# Shortest time for the conformal narrowing of a deep via

## Problem

I consider a blind cylindrical through-silicon via, 10 μm in diameter and 100 μm deep, that is being plated with copper. Its open radius is to be reduced from $R_0$ = 5 μm to one tenth of that value, $r$ = 0.500 μm. The growth is conformal, meaning that the metal surface advances at the same normal velocity $v$ everywhere.

I describe the metal and the bath by a model with four assumed parameters. The results belong to this model and are not measured properties of copper or of a real bath.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Depth | $L$ | 100 μm | given |
| Initial radius | $R_0$ | 5 μm | given |
| Final radius | $r$ | 0.500 μm | given |
| Molar volume of the deposit | $\Omega$ | 7 cm³/mol | assumed |
| Diffusion coefficient of the metal ions | $D$ | 500 μm²/s | assumed |
| Ion concentration at the mouth | $c_0$ | 500 mol/m³ | assumed |
| Electrons per deposited atom | $n$ | 2 | assumed |

My premises are the following.

1. **Geometry.** The cavity remains a right circular cylinder of radius $R(t)$, with $dR/dt=-v$. The bottom and the top surface of the wafer both rise at the velocity $v$, so the depth stays equal to $L$.
2. **Growth.** The velocity $v(t)\ge 0$ is imposed from outside and does not depend on the local concentration. Each ion consumed adds one atom to the deposit, and all the current goes into deposition.
3. **Transport.** Inside the via the ions move by diffusion with constant $D$. I include neither migration nor flow.
4. **Quasi-steady state.** At each instant the concentration is the steady one for the current values of $R$ and $v$.
5. **Supply.** The concentration averaged over the mouth is held at $c_0$.
6. **No depletion.** The concentration averaged over the bottom, $c_b$, must not fall below zero. I call the case $c_b=0$ the depletion limit.

I want to answer six questions.

**(a)** What is the largest admissible growth velocity at radius $R$, and what current density does it need at the start and at the end?

**(b)** What is the shortest time in which the radius can go from $R_0$ to $r$?

**(c)** How does the radius depend on time on the fastest schedule, what is it after 3600 s, and can the via close in a finite time?

**(d)** At what radius does a constant velocity of 0.5 nm/s reach the depletion limit? How long does the narrowing take at the best constant velocity, and how long if the velocity may vary but the bottom must keep a fraction $f$ = 0.8 of $c_0$?

**(e)** How does the answer to (b) change if the top surface does not grow, so that the via becomes shallower?

**(f)** How do the diffusive relaxation time, the flow of displaced liquid and the radial variation of the concentration compare with the scales kept in the model?

## Solution

### (a) Concentration profile and largest velocity

I measure $z$ downward from the mouth, so that the bottom lies at $z=L$, and I write $\rho$ for the distance from the axis. A surface that advances at the velocity $v$ gains a volume $v$ of metal per unit area and time. It therefore consumes ions at the molar flux $v/\Omega$, which has the unit (m/s)/(m³/mol) = mol/(m² s).

By premises 3 and 4 the concentration $c(\rho,z)$ obeys Laplace's equation,

$$
\frac{1}{\rho}\frac{\partial}{\partial\rho}\left(\rho\frac{\partial c}{\partial\rho}\right)+\frac{\partial^2c}{\partial z^2}=0 . \tag{1}
$$

Fick's law equates the diffusive flux into the sidewall and into the bottom to the consumption there:

$$
-D\left.\frac{\partial c}{\partial\rho}\right|_{\rho=R}=\frac{v}{\Omega},\qquad
-D\left.\frac{\partial c}{\partial z}\right|_{z=L}=\frac{v}{\Omega}. \tag{2}
$$

Premises 5 and 6 concern averages over the cross-section, so I define

$$
\bar c(z)=\frac{2}{R^2}\int_0^R c(\rho,z)\,\rho\,d\rho .
$$

I multiply Eq. (1) by $2\rho/R^2$ and integrate from the axis to the wall. The radial term is a total derivative and gives $(2/R)\,\partial c/\partial\rho$ at $\rho=R$, which is $-2v/(\Omega DR)$ by Eq. (2). The averaged problem is then

$$
D\,\bar c''=\frac{2v}{\Omega R},\qquad \bar c(0)=c_0,\qquad -D\,\bar c'(L)=\frac{v}{\Omega}, \tag{3}
$$

where a prime denotes $d/dz$. This step does not require the concentration to be uniform across the via, because the flux into the wall is prescribed.

One integration, starting from the bottom, gives the mean downward flux at depth $z$:

$$
-D\,\bar c'(z)=\frac{v}{\Omega}\left[\frac{2(L-z)}{R}+1\right]. \tag{4}
$$

Multiplied by $\pi R^2$, the right side becomes $(v/\Omega)\,[2\pi R(L-z)+\pi R^2]$. The ions passing depth $z$ are thus those consumed by the wall below that depth and by the bottom. A second integration, starting from the mouth, gives

$$
\bar c(z)=c_0-\frac{v}{\Omega D}\left[\frac{2Lz-z^2}{R}+z\right]. \tag{5}
$$

For $v>0$ the flux in Eq. (4) is positive at every depth, so $\bar c$ falls monotonically and is lowest at the bottom:

$$
c_b=\bar c(L)=c_0-\frac{v}{\Omega D}\left(\frac{L^2}{R}+L\right). \tag{6}
$$

The term $L^2/R$ comes from consumption on the sidewall, and the term $L$ from consumption on the bottom. I introduce the abbreviation

$$
K=\Omega Dc_0 ,
$$

whose unit is (m³/mol)(m²/s)(mol/m³) = m²/s. The condition $c_b\ge0$ then reads

$$
v\le v_{\max}(R)=\frac{K}{L^2/R+L}=\frac{KR}{L(L+R)} . \tag{7}
$$

With the data, the dimensionless product is $\Omega c_0$ = (7 cm³/mol)(500 mol/m³) = 0.00350, and

$K$ = 0.00350 × 500 μm²/s = 1.75 μm²/s.

At the start the denominator $L^2/R+L$ is 2100 μm, and at the end it is 20100 μm. The largest velocities are

$v_{\max}(R_0)$ = (1.75 μm²/s)/(2100 μm) = 0.833 nm/s,

$v_{\max}(r)$ = (1.75 μm²/s)/(20100 μm) = 0.0871 nm/s.

By Faraday's law and premise 2, the magnitude of the current density on the metal surface is

$$
j=\frac{nFv}{\Omega}, \tag{8}
$$

where $F$ is the Faraday constant. The depletion limit corresponds to $j$ = 2.30 mA/cm² at the start and $j$ = 0.240 mA/cm² at the end. To stay at the limit I have to lower the current density by a factor of 9.57 during the process.

### (b) The shortest time

I want a bound that covers every schedule $v(t)$ compatible with the premises. Combining Eqs. (6) and (7), I find that the fractional depletion of the bottom equals the fraction of the largest velocity that is being used:

$$
1-\frac{c_b}{c_0}=\frac{v}{v_{\max}(R)} . \tag{9}
$$

Next I define a function of the radius that has the dimension of time,

$$
G(R)=\int_R^{R_0}\frac{ds}{v_{\max}(s)}
=\frac1K\int_R^{R_0}\left(\frac{L^2}{s}+L\right)ds
=\frac{L^2\ln(R_0/R)+L(R_0-R)}{K}. \tag{10}
$$

Its derivative is $dG/dR=-1/v_{\max}$. Since $dR/dt=-v$, the chain rule and Eq. (9) give

$$
\frac{dG}{dt}=\frac{v}{v_{\max}}=1-\frac{c_b}{c_0}.
$$

Suppose that a schedule starts from $R_0$ at $t=0$ and reaches $r$ at $t=T$. Because $G(R_0)=0$, integration over the process yields

$$
\int_0^T\left(1-\frac{c_b(t)}{c_0}\right)dt=G(r). \tag{11}
$$

The time integral of the fractional depletion is therefore the same for all schedules that join the two radii. By premise 6 the integrand is at most 1, so $T\ge G(r)$. Equality holds when the bottom is kept at the depletion limit throughout. The shortest time is

$$
\boxed{\,t_{\min}=\frac{L^2\ln(R_0/r)+L(R_0-r)}{\Omega Dc_0}\,} \tag{12}
$$

The numerator is an area and the denominator an area per time, so the quotient is a time. For the given via, $\ln(R_0/r)=\ln 10$ = 2.303, and the two terms of the numerator are

$L^2\ln(R_0/r)$ = (100 μm)² × 2.303 = 2.303 × 10⁴ μm²,

$L(R_0-r)$ = (100 μm)(4.50 μm) = 450 μm².

Dividing each by $K$ = 1.75 μm²/s, I obtain 1.316 × 10⁴ s from the sidewall and 257 s from the bottom. Their sum is

$t_{\min}$ = 1.341 × 10⁴ s = **3.73 h**.

The bottom term makes up 1.92 % of the total. The sidewall term contains the radii through their ratio alone and grows as the square of the depth. For the same radii and half the depth, Eq. (12) gives 0.949 h, which is 0.255 of the time for the full depth.

### (c) The fastest schedule and the question of closure

I define the time constant

$$
\tau=\frac{L^2}{\Omega Dc_0}, \tag{13}
$$

with the value $\tau$ = (100 μm)²/(1.75 μm²/s) = 5714 s = 1.59 h. On the fastest schedule $G(R)=t$, and Eq. (10) becomes

$$
\ln\frac{R_0}{R}+\frac{R_0-R}{L}=\frac{t}{\tau}.
$$

Exponentiating and collecting the terms in $R$, I get

$$
\frac RL\,e^{R/L}=\frac{R_0}{L}\,e^{R_0/L}\,e^{-t/\tau}. \tag{14}
$$

The principal branch $W$ of the Lambert function, defined by $W(y)\,e^{W(y)}=y$ with $W>0$ for $y>0$, solves this equation:

$$
R(t)=L\,W\!\left(\frac{R_0}{L}\,e^{R_0/L-t/\tau}\right). \tag{15}
$$

Here $R_0/L$ = 0.0500. At $t$ = 3600 s I have $t/\tau$ = 0.630, and Eq. (15) gives $R$ = **2.72 μm**. No admissible schedule reaches a smaller radius in that time.

The table follows the fastest schedule by Eqs. (7), (8) and (10). Its last two rows continue beyond the radius asked for.

| $R/R_0$ | $R$ (μm) | Elapsed time (h) | $v_{\max}$ (nm/s) | $j$ (mA/cm²) |
|---|---|---|---|---|
| 1 | 5 | 0 | 0.833 | 2.30 |
| 1/2 | 2.50 | 1.14 | 0.427 | 1.18 |
| 1/5 | 1 | 2.62 | 0.173 | 0.478 |
| 1/10 | 0.500 | 3.73 | 0.0871 | 0.240 |
| 1/100 | 0.0500 | 7.39 | 0.00875 | 0.0241 |
| 1/1000 | 0.00500 | 11.0 | 8.75 × 10⁻⁴ | 0.00241 |

By Eq. (10), a tenfold reduction that starts from the radius $R$ takes

$$
G(R/10)-G(R)=\tau\left(\ln10+\frac{9R}{10L}\right). \tag{16}
$$

As $R$ shrinks, this time approaches $\tau\ln10$ = 3.65 h from above. Each further factor of ten costs at least that much, although the layer to be deposited is ten times thinner than the one before. Infinitely many such factors separate any positive radius from zero, and $t_{\min}$ diverges as $\tau\ln(R_0/r)$ when $r\to0$.

The same conclusion follows directly from Eq. (7), which gives $v\le v_{\max}<R/\tau$. Every admissible schedule therefore satisfies $d\ln R/dt>-1/\tau$, and integration gives

$$
R(t)>R_0\,e^{-t/\tau}>0\qquad\text{for all } t>0. \tag{17}
$$

**Under premises 1 to 6, conformal growth cannot close the via in a finite time.**

To locate the origin of the logarithm I evaluate the molar flow $\Phi$ through the mouth at the depletion limit. Equation (4) at $z=0$ with $v=v_{\max}$ gives

$$
\Phi=\pi R^2\,\frac{Dc_0}{L}\,\frac{2L+R}{L+R}. \tag{18}
$$

For $R\ll L$ the supply tends to $2\pi R^2Dc_0/L$ and falls as $R^2$, whereas the sidewall area $2\pi RL$ that shares it falls as $R$. The velocity $\Omega\Phi/(2\pi RL)$ then tends to $R/\tau$. A velocity proportional to the remaining radius makes the radius decay exponentially, so the time is logarithmic in the radius.

### (d) Constant velocity and a concentration margin

The derivative $dv_{\max}/dR=K/(L+R)^2$ is positive, so the admissible velocity falls as the via narrows. A constant velocity $v$ with $0<v<v_{\max}(R_0)$ is admissible at first and reaches the limit at the radius $R_d$ where $v_{\max}(R_d)=v$. Solving Eq. (7) for this radius, I find

$$
R_d=\frac{vL^2}{K-vL}. \tag{19}
$$

For $v$ = 0.5 nm/s the product $vL$ is 0.0500 μm²/s, and

$R_d$ = (0.0500 μm²/s)(100 μm)/(1.70 μm²/s) = **2.94 μm**.

This radius is reached after $(R_0-R_d)/v$ = 1.14 h. It is larger than $r$, and continuing at the same velocity would make $c_b$ in Eq. (6) negative. This schedule cannot reach the target within the premises.

The largest constant velocity that remains admissible down to $r$ is $v_{\max}(r)$. It takes the time

$$
t_{\mathrm{const}}=\frac{R_0-r}{v_{\max}(r)}=\frac{L(L+r)(R_0-r)}{Kr}. \tag{20}
$$

With the numbers,

$t_{\mathrm{const}}$ = (4.50 μm)/(0.0871 nm/s) = 5.17 × 10⁴ s = **14.4 h**,

which is 3.85 times $t_{\min}$. By Eq. (9) this schedule starts with $c_b/c_0$ = 0.896. The integrand of Eq. (11) stays below 1 until the last instant, so the process needs longer to accumulate the same integral. As $r\to0$, Eq. (20) diverges as $\tau R_0/r$, faster than the logarithm in Eq. (12).

If the velocity may vary but I require $c_b\ge fc_0$ with $0\le f<1$, the integrand of Eq. (11) is at most $1-f$. The best schedule is then $v=(1-f)\,v_{\max}(R)$, and its duration is

$$
t_f=\frac{t_{\min}}{1-f}. \tag{21}
$$

For $f$ = 0.8 this gives $t_f$ = (3.73 h)/0.20 = **18.6 h**. The margin multiplies the time by a constant and leaves its dependence on $r$ unchanged.

The final radius $r$ is varied in the figure, which shows the times of Eqs. (12), (20) and (21) on logarithmic axes for fixed $R_0$ = 5 μm, $L$ = 100 μm, $K$ = 1.75 μm²/s and $f$ = 0.8. As $r$ shrinks, $t_{\min}$ and $t_f$ grow only logarithmically and keep a constant ratio, whereas $t_{\mathrm{const}}$ approaches a growth as $1/r$. At the marked target the best constant velocity is still faster than the schedule with the margin, but at somewhat smaller radii it becomes the slowest of the three.

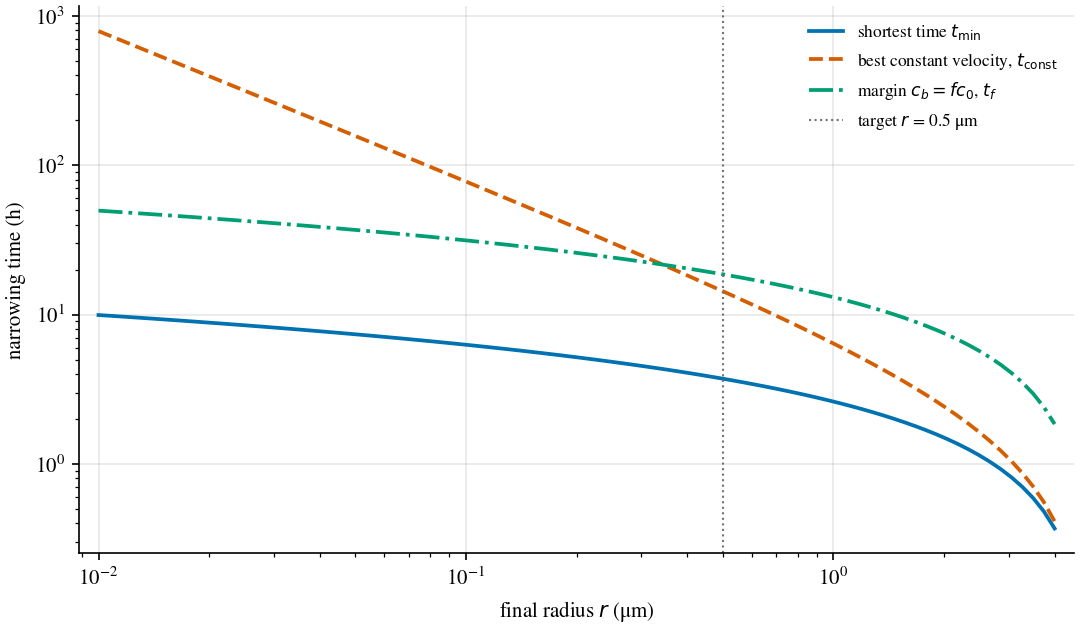

### (e) A via that becomes shallower

I now change premise 1 so that the mouth stays in its original plane while the bottom still rises at the velocity $v$. When the radius is $R$, the bottom has risen by $R_0-R$. The depth is then

$$
\ell=a+R,\qquad a=L-R_0 ,
$$

and I take $a>0$. By premise 4, Eq. (7) holds at each instant with $\ell$ in place of $L$:

$$
\frac{K}{v_{\max}}=\frac{\ell^2}{R}+\ell=\frac{a^2}{R}+3a+2R .
$$

The largest velocity is still a function of $R$, so the argument of part (b) applies again. Integration from $r$ to $R_0$ gives the shortest time for a fixed mouth,

$$
t_{\mathrm{fix}}=\frac{a^2\ln(R_0/r)+3a(R_0-r)+R_0^2-r^2}{K}. \tag{22}
$$

With $a$ = 95 μm the numerator is 2.209 × 10⁴ μm², and

$t_{\mathrm{fix}}$ = (2.209 × 10⁴ μm²)/(1.75 μm²/s) = 1.262 × 10⁴ s = **3.51 h**.

This is 5.91 % shorter than $t_{\min}$. The change exceeds the whole bottom term of Eq. (12), so the constant depth has to be stated as a premise of that formula. The logarithm remains, with $a^2$ as its coefficient in the numerator in place of $L^2$. Closure still takes an infinite time for any via whose initial depth exceeds its initial radius.

### (f) Scales left out of the model

**Relaxation time.** At fixed $R$ and $v$, a deviation of $\bar c$ from Eq. (5) obeys the one-dimensional diffusion equation. It vanishes at the mouth and has zero slope at the bottom. Its slowest mode is $\sin(\pi z/2L)$, which decays with the time constant

$$
t_D=\frac{4L^2}{\pi^2D}.
$$

For the given via, $t_D$ = 8.11 s. On the fastest schedule the radius and the velocity change at the relative rates

$$
\left|\frac{d\ln R}{dt}\right|=\frac{K}{L(L+R)},\qquad
\left|\frac{d\ln v}{dt}\right|=\frac{K}{(L+R)^2},
$$

both of which are below $1/\tau$. During one relaxation time, $\ln R$ and $\ln v$ therefore change by less than

$$
\frac{t_D}{\tau}=\frac{4}{\pi^2}\,\Omega c_0 , \tag{23}
$$

which is 0.00142 here. The separation of time scales behind premise 4 thus follows from $\Omega c_0\ll1$.

**Displaced liquid.** The cavity loses volume at the rate $2\pi RLv$. An incompressible liquid would leave through the area $\pi R^2$ at the mean speed $u=2Lv/R$ relative to the mouth. I compare this flow with diffusion over the depth by means of the Péclet number. At $v=v_{\max}$ it is

$$
\mathrm{Pe}=\frac{uL}{D}=2\,\Omega c_0\,\frac{L}{L+R}<2\,\Omega c_0 . \tag{24}
$$

Its value is 0.00667 at the start, and it stays below 0.00700 at every radius. The ratios in Eqs. (23) and (24) are both set by $\Omega c_0$, and both remain bounded as $R\to0$.

**Radial variation.** If the concentration is non-negative at every point of the bottom, so is its average. Equation (12) is therefore also a lower bound on the time when I apply the no-depletion condition point by point. To see how much time this stricter condition adds, I use the field

$$
c(\rho,z)=\bar c(z)+\frac{v}{\Omega D}\left(\frac R4-\frac{\rho^2}{2R}\right), \tag{25}
$$

with $\bar c$ from Eq. (5). The added term has zero average over the cross-section and gives the wall flux of Eq. (2). Its radial Laplacian is $-2v/(\Omega DR)$, which cancels $\bar c''$. Equation (25) thus solves Eqs. (1) and (2) for a mouth that has this parabolic profile about the mean $c_0$, and I adopt that mouth profile for the comparison.

The lowest concentration lies in the corner $\rho=R$, $z=L$, where it equals $c_b-vR/(4\Omega D)$. Keeping it non-negative requires

$$
v\le\frac{K}{L^2/R+L+R/4}.
$$

The extra term $R/4$ adds to the integral in Eq. (10) the time

$$
\Delta t=\frac1K\int_r^{R_0}\frac s4\,ds=\frac{1}{8}\,\frac{R_0^2-r^2}{K}. \tag{26}
$$

With the data, $\Delta t$ = (24.8 μm²)/(14 μm²/s) = 1.77 s, a fraction 1.3 × 10⁻⁴ of $t_{\min}$. This addition stays below $\frac{1}{8}\,\frac{R_0^2}{K}$ as $r\to0$, so the time under the pointwise condition diverges with the same leading term, $\tau\ln(R_0/r)$.